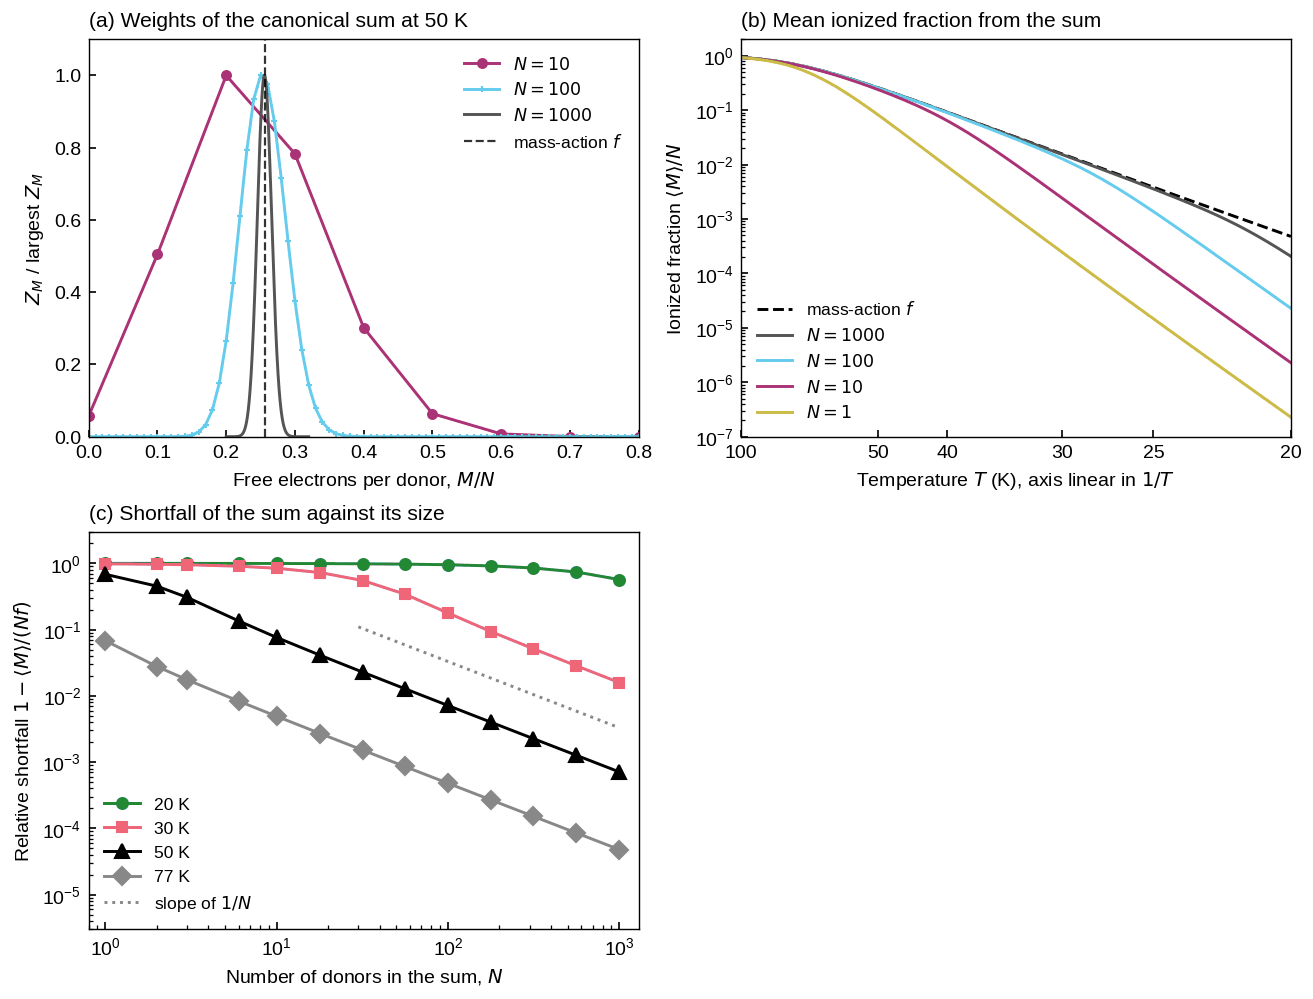

**Figure 1.** Canonical sum over the number $M$ of free electrons for $N$ donors sharing $N$ electrons at fixed density ($10^{15}$ cm⁻³; rough Li-in-Si inputs: binding energy 33 meV, ten degenerate bound states). (a) Weights $Z_M$ at 50 K, scaled to their maximum. (b) Mean ionized fraction; $f$ is the mass-action limit, $N\to\infty$. (c) Relative shortfall from $f$; dotted, $1/N$ slope.

Convergence is governed by the expected number of free electrons, $Nf$, rather than by $N$ alone. Each finite-$N$ curve in Fig. 1b bends away from the dashed line where $Nf$ falls to order one. Well beyond the bend only $M=0$ and $M=1$ matter, so $\langle M\rangle/N\propto N$: hence the even spacing of the three lowest curves at the right edge, and their roughly doubled slope.

The 30 K series in Fig. 1c supplies a criterion for choosing $N$. Its rightmost shortfall, multiplied by $Nf$ with $f$ read from Fig. 1b, gives about 1/4, the freeze-out asymptote. A 1% tolerance therefore requires $Nf\approx25$, or $N\approx5\times10^4$ at 20 K, where $f\approx5\times10^{-4}$. The 20 K data test the sum only; real lithium donors have a low-lying bound level omitted here.